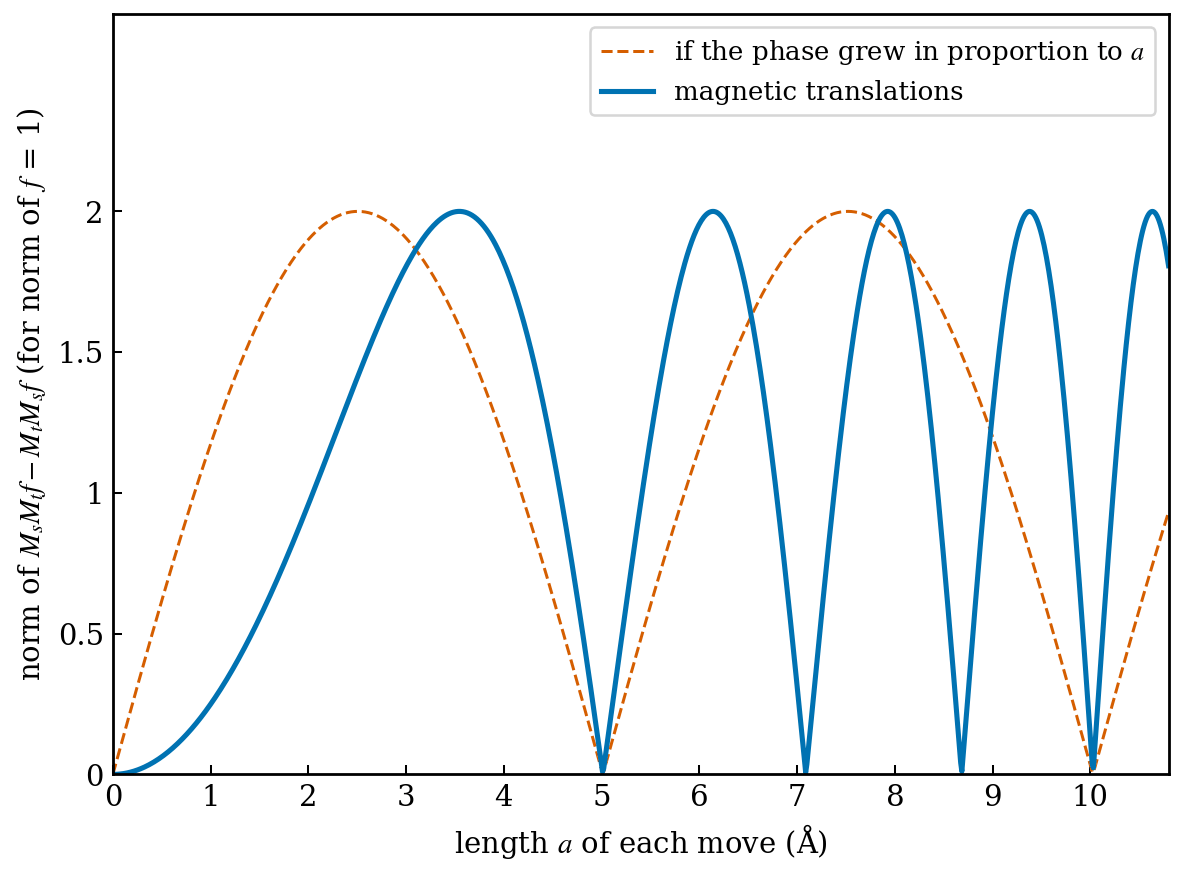

**Examiner:** $M_s$ and $M_t$ move an electron's function $f$ in a uniform magnetic field, attaching the phase that preserves its kinetic momentum. The moves are perpendicular to each other and to the field. Find the magnetic length $\ell$ from the blue curve.

**Student:** Exchanging the moves gives a factor $e^{-i\theta}$, where $\theta=a^2/\ell^2$ is the flux through the square they span, in units of $\hbar/e$. At the first return to zero $\theta=\pi$, so $\ell\approx2.8$ Å.

**Examiner:** Put $\theta=\pi$ into your factor. Where on the curve does that belong?

**Student:** The factor is $-1$, so the two results are opposite and their difference has norm 2. That's the first crest. The zero after it needs $\theta=2\pi$, and my $\ell$ was too large by $\sqrt2$.

**Examiner:** Now use the rightmost zero. Why is it the better one?

**Student:** It's the fourth return, so $a^2=8\pi\ell^2$ and $\ell=a/\sqrt{8\pi}\approx2.0$ Å. It lies twice as far out as the first, so the same reading error in $a$ costs half as much in $\ell$.

**Examiner:** And the field?

**Student:** $B=\hbar/(e\ell^2)$, about 16,000 tesla. This is a model field, strong enough to bring the oscillations down to atomic distances.